In n-type germanium, a dislocation can trap electrons along its line. Their charge drives conduction electrons away, leaving a cylinder of bare positive donors, the depleted region. Filling stops when the next electron's repulsion cancels the energy it gains by being trapped. Doping sets both the final charge and the cylinder's radius $R$. The curves come from an equilibrium model with evenly spaced electrons, sharp-edged cylinders and randomly placed parallel lines. The trap level is assumed to lie 0.20 eV below the conduction band.

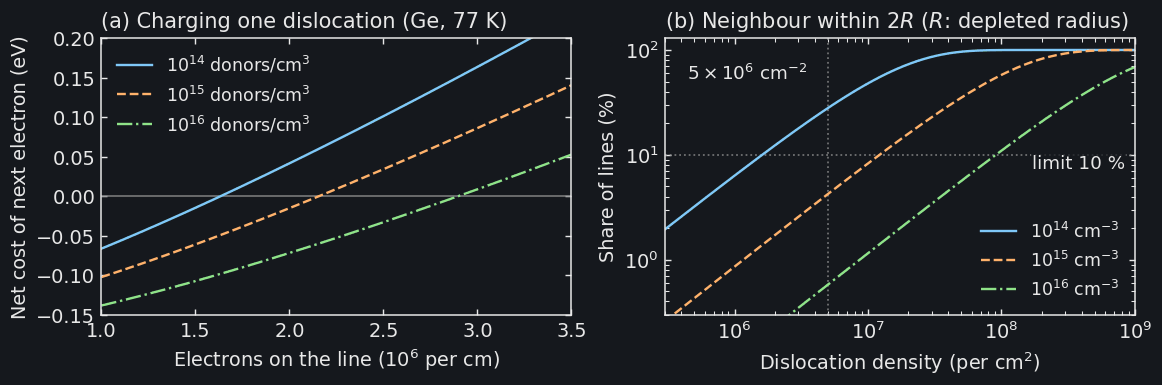

Suppose a crystal with $5\times10^6$ dislocations per cm² must have at most 10 % of its lines with a neighbour within $2R$, and as little charge per line as possible. On the vertical dotted line in (b), the solid curve is above the limit and the other two are below it. Of these two, the dashed curve reaches zero at the smaller charge in (a), so $10^{15}$ donors/cm³ is the choice.

Going on to $10^{16}$ would add about a third to the charge but shrink each cylinder's cross-section, charge per length divided by donor density, about sevenfold.

The trap depth is uncertain. At 0.40 eV the charge would be 1.9 times larger, and a small share grows almost in proportion. Multiply the dashed curve's share at the dotted line by 1.9: the choice still holds.